# Removing back-flow with two drift stripes: limits and scaling

## Model

A uniform passivated stripe of length $L$ and resistivity $\rho$ carries a current density $j$ at uniform temperature $T$. The coordinate $x$ runs along the electron flow, from the cathode edge ($x=0$) to the anode ($x=L$).

Parallel atomic paths with cross-section fractions $f_i$, diffusivities $D_i$ and effective charge numbers $Z_i$ share one local pressure $p$, positive in compression. They add up to $D_{\rm eff}=\sum f_iD_i$ and $D_{\rm eff}Z^*=\sum f_iD_iZ_i$, with $Z^*>0$ for a force along $x$. For atomic volume $\Omega$ and elementary charge $e$, the Einstein relation gives the volume flux per unit area

$$u=v_\infty-M\frac{\partial p}{\partial x},\qquad v_\infty=\frac{D_{\rm eff}Z^*e\rho j}{k_BT},\qquad M=\frac{D_{\rm eff}\Omega}{k_BT}.$$

The second term of $u$ is the back-flow. All coefficients are taken as constant. Atoms accumulate against an effective modulus $B$:

$$\frac{\partial p}{\partial t}=-B\frac{\partial u}{\partial x}=MB\frac{\partial^2p}{\partial x^2}.$$

The cathode edge borders a void across the whole section, so it has $p=0$ and moves at $v=u(0)$. The anode blocks the flux until its pressure reaches the threshold stress $p_c$, then extrudes metal out of the current path at that pressure.

In the steady state $u$ is uniform. An extruding stripe therefore has $p=p_cx/L$ and

$$v=v_\infty\left(1-\frac{L_c}{L}\right),\qquad L_c=\frac{Mp_c}{v_\infty}=\frac{\Omega p_c}{Z^*e\rho j}.$$

For $L\le L_c$ the blocked profile $p=p_cx/L_c$ does not exceed $p_c$, and the steady velocity is zero. The threshold product $jL_c$ is independent of $j$.

## The elimination

Take two stripes with $L_1>L_2>L_c$ that are otherwise identical, at the same $j$ and $T$. Each obeys $L_iv_i=v_\infty(L_i-L_c)$. Subtraction removes $L_c$, and substitution recovers it:

$$v_\infty=\frac{L_1v_1-L_2v_2}{L_1-L_2},\qquad L_c=\frac{L_1L_2(v_1-v_2)}{L_1v_1-L_2v_2}.$$

The intrinsic product follows without $p_c$, $\Omega$ or $B$:

$$D_{\rm eff}Z^*=\frac{k_BT}{e\rho j}\,\frac{L_1v_1-L_2v_2}{L_1-L_2}.$$

Steady velocities cannot split this product: multiplying $Z^*$ and $p_c$ by one factor and dividing $D_{\rm eff}$ by it changes neither $v_\infty$ nor $L_c$.

## Dimensional analysis

The six quantities $L,t,v_\infty,M,B,p_c$ involve three dimensions: length, time and stress. By Buckingham's theorem $v/v_\infty$ depends on three groups,

$$\ell=\frac{L}{L_c},\qquad \varepsilon=\frac{p_c}{B},\qquad s=\frac{t}{\tau},\quad\text{where }\tau=\frac{L^2}{\pi^2MB}.$$

The second stripe adds $r=L_2/L_1$, and a standard deviation $\sigma_v$ of the velocity readings adds $\eta=\sigma_v/v_\infty$. Changing $D_{\rm eff}$ at fixed $Z^*$ rescales $v_\infty$ and $1/\tau$ together and leaves $\ell$ and $\varepsilon$ unchanged.

## Length and current

Since $\ell=jL/(jL_c)$, length and current enter the steady ratio $v/v_\infty=1-1/\ell$ through one variable. Because $v_\infty\propto j$, the current exponent at fixed length is $\partial\ln v/\partial\ln j=\ell/(\ell-1)$.

| Regime | $v/v_\infty$ | Current exponent |
|---|---|---|
| $\ell=1+\delta$, $0<\delta\ll1$ | $\delta-\delta^2+\dots$ | $1/\delta+1$ |
| $\ell=2$ | $1/2$ | $2$ |
| $\ell\gg1$ | $1-1/\ell$ | $1+1/\ell+\dots$ |

The crossover is $\ell=2$, where back-flow cancels half the driven flux.

If the short stripe is below threshold, inserting $v_2=0$ in the elimination returns $L_2$ for $L_c$ and $v_\infty(L_1-L_c)/(L_1-L_2)$ for $v_\infty$. Both are too low, so the method requires $r>1/\ell_1$.

## Length ratio and noise

Let the two readings have independent errors of equal size $\sigma_v$, and take all other inputs as error-free. The estimate of $v_\infty$ is linear in the readings. Its relative standard deviation, and that of $D_{\rm eff}Z^*$, is $G\eta$ with

$$G=\frac{\sqrt{1+r^2}}{1-r}.$$

- For very different lengths, $G=1+r+\tfrac32r^2+\dots$
- For nearly equal lengths, $G=\sqrt2/(1-r)-1/\sqrt2+\dots$
- The noise is doubled at $r=(4-\sqrt7)/3$, or 0.451, which marks the crossover.

Using $v_1$ alone as the estimate gives a relative bias $-1/\ell_1$ and a relative mean-square error $\eta^2+1/\ell_1^2$. Since $G^2-1=2r/(1-r)^2$, the pair has the smaller mean-square error when

$$\eta<\eta_\times=\frac{1-r}{\ell_1\sqrt{2r}}.$$

Differentiating the formula for $L_c$ gives, to first order in $\eta$,

$$\frac{\sigma_{L_c}}{L_c}=\frac{\eta\,\ell_2}{1-r}\sqrt{(1-1/\ell_1)^2+(1-1/\ell_2)^2}.$$

At fixed $r$ and $\eta$, lengthening both stripes thus leaves the error of $v_\infty$ unchanged, while that of $L_c$ grows asymptotically as $\sqrt2\,\eta\ell_2/(1-r)$.

## Time: reaching the steady state

Start from $p=0$ and hold $L$ fixed, on the premise $v_\infty\tau/L=\varepsilon\ell/\pi^2\ll1$. While the anode blocks, separation of variables gives

$$\frac{p}{p_c}=\ell\left[\frac xL-\frac{8}{\pi^2}\sum_{m\ \rm odd}\frac{(-1)^{(m-1)/2}}{m^2}\sin\frac{m\pi x}{2L}\,e^{-m^2s/4}\right].$$

The flux obeys the same diffusion equation, with $u=0$ at the anode and zero slope at the cathode. For small $s$ in this stage, the method of images gives $v/v_\infty\simeq1-2\,\mathrm{erfc}[\pi/(2\sqrt s)]$. The edge therefore starts at $v_\infty$.

Extrusion begins at $t_p=s_p\tau$, when $p(L)=p_c$:

$$1-\frac1\ell=\frac{8}{\pi^2}\sum_{m\ \rm odd}\frac{e^{-m^2s_p/4}}{m^2}.$$

Afterwards both end pressures are fixed, and the deviation $p-p_cx/L$ decays in modes $\sin(n\pi x/L)\,e^{-n^2(s-s_p)}$. Projecting the profile at $s_p$ on the slowest mode, $n=1$, gives the leading late correction:

$$\frac{v}{v_\infty}\simeq1-\frac1\ell+Ae^{-(s-s_p)},\qquad A=\frac{16}{\pi^2}\sum_{m\ \rm odd}\frac{e^{-m^2s_p/4}}{4-m^2}.$$

**Near threshold** the $m=1$ term dominates:

$$s_p\simeq4\ln\frac{8\ell}{\pi^2(\ell-1)},\qquad A\simeq\frac23\left(1-\frac1\ell\right).$$

The wait for extrusion diverges logarithmically as $\ell\to1$.

**For long stripes**, write the onset condition as $1/\ell=(8/\pi^2)\sum(1-e^{-m^2s_p/4})/m^2$ and replace the sum by half the integral over $m>0$. This gives $s_p\simeq\pi^3/(4\ell^2)$, so $t_p\simeq\pi L_c^2/(4MB)$ is independent of $L$. The pressure at $t_p$ is confined to an anode layer of width of order $L_c$. The deviation then tends to $-p_cx/L$, whose first sine coefficient $-2p_c/\pi$ gives $A\simeq2/\ell$.

The two forms of $s_p$ cross over near $\ell=2$, where both lie within 1% of the full root.

## Time: shortening of the stripe

For $\varepsilon\ell\ll1$, take the steady law to hold at each instant, so that $dL/dt=-v(L)$. The elimination then holds for instantaneous lengths and velocities. Integration from a length $L_0$ gives

$$v_\infty t=L_0-L+L_c\ln\frac{L_0-L_c}{L-L_c}.$$

Expanding in the displacement $L_0-L$ gives the mean velocity

$$\frac{L_0-L}{t}=v(L_0)\left[1-\frac{t}{2\ell\tau_s}+\dots\right],\qquad \tau_s=\frac{L_0}{v_\infty},$$

for $t\ll\tau_s$, with $\ell=L_0/L_c$. For $t\gg\tau_s$ the logarithm dominates, and $L-L_c$ decays as $e^{-v_\infty t/L_c}$.

To read both stripes at one time with their initial lengths, each needs $t-t_p\gg\tau$ and $t\ll\tau_s$. The long stripe has the larger $\tau$ and the short one the smaller $\tau_s$, so this requires

$$W=\frac{\tau_{s,2}}{\tau_1}=\frac{\pi^2r}{\varepsilon\ell_1}\gg1.$$

The window closes around $r=\varepsilon\ell_1/\pi^2$.

## Numbers for passivated Cu stripes

Take a threshold product of 3000 A/cm, a current density of 10⁶ A/cm² and a temperature of 600 K. The lengths and velocities in the table are made-up steady readings consistent with that product. The elimination returns $v_\infty$ = 16 pm/s and $L_c$ = 30 µm. With an assumed resistivity of 4 × 10⁻⁸ Ω m, the model has $D_{\rm eff}Z^*$ = 2.07 × 10⁻¹⁵ m²/s.

The time scales need further parameters. We assume $Z^*$ = 2, $\Omega$ = 0.012 nm³ and a ratio $B/K$ = 0.25. Here $K=(C_{11}+2C_{12})/3$ is the bulk modulus from the compiled room-temperature Cu values $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa (Blaschke). The model then has $B$ = 34.2 GPa, $p_c$ = 320 MPa and $\varepsilon$ = 0.00936.

| Quantity | Long stripe | Short stripe |
|---|---|---|
| $L$ (µm) | 240 | 60 |
| $v$ (pm/s) | 14 | 8 |
| $\ell$ | 8 | 2 |
| $t_p$ (s) | 1.38 × 10⁴ | 1.38 × 10⁴ |
| $\tau$ (s) | 1.14 × 10⁵ | 7110 |
| $A$ | 0.231 | 0.328 |
| $\tau_s$ (s) | 1.50 × 10⁷ | 3.75 × 10⁶ |

The pair has $r$ = 0.250, $G$ = 1.37 and $W$ = 32.9. The threshold bound on $r$, 0.125, is more restrictive than the closing of the window at 0.00759.

An assumed reading error of 0.2 pm/s gives $\eta$ = 0.0125, below $\eta_\times$ = 0.133. The pair determines $D_{\rm eff}Z^*$ to 1.7% and $L_c$ to 3.4%, whereas the long stripe alone underestimates $D_{\rm eff}Z^*$ by 12.5%.

The length ratio $r$ is varied in the figure from the threshold bound upward, at fixed $\ell_1$ = 8 and $\eta$ = 0.0125, to compare the relative root-mean-square error $G\eta$ of the pair with that of the long stripe alone, $\sqrt{\eta^2+1/\ell_1^2}$ = 12.6%. The error of the pair grows slowly to 2.5% at $G=2$ and then ever more steeply as the lengths approach each other. It exceeds that of the long stripe alone only above $r$ = 0.87, where $\eta_\times$ falls below $\eta$.

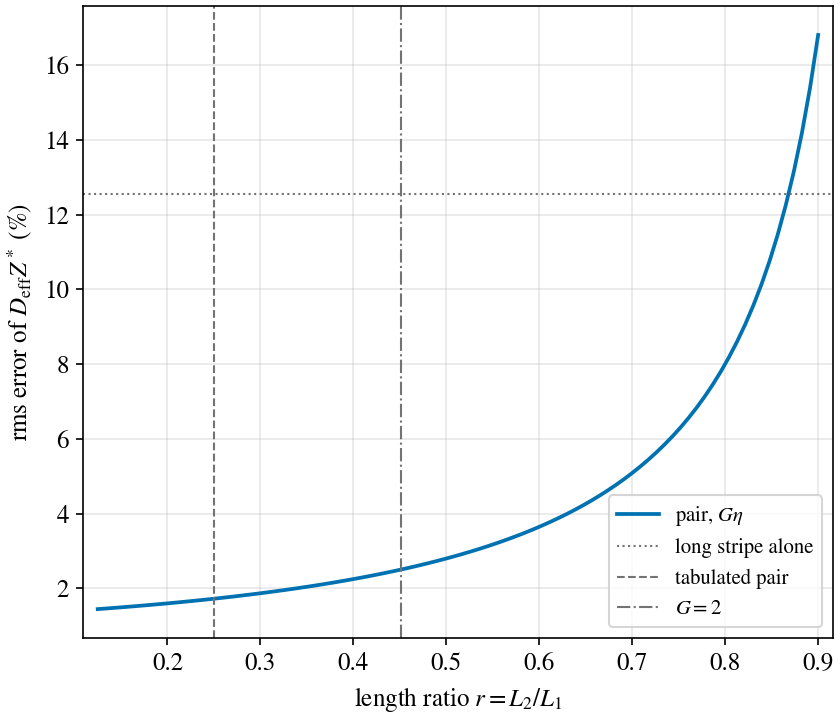

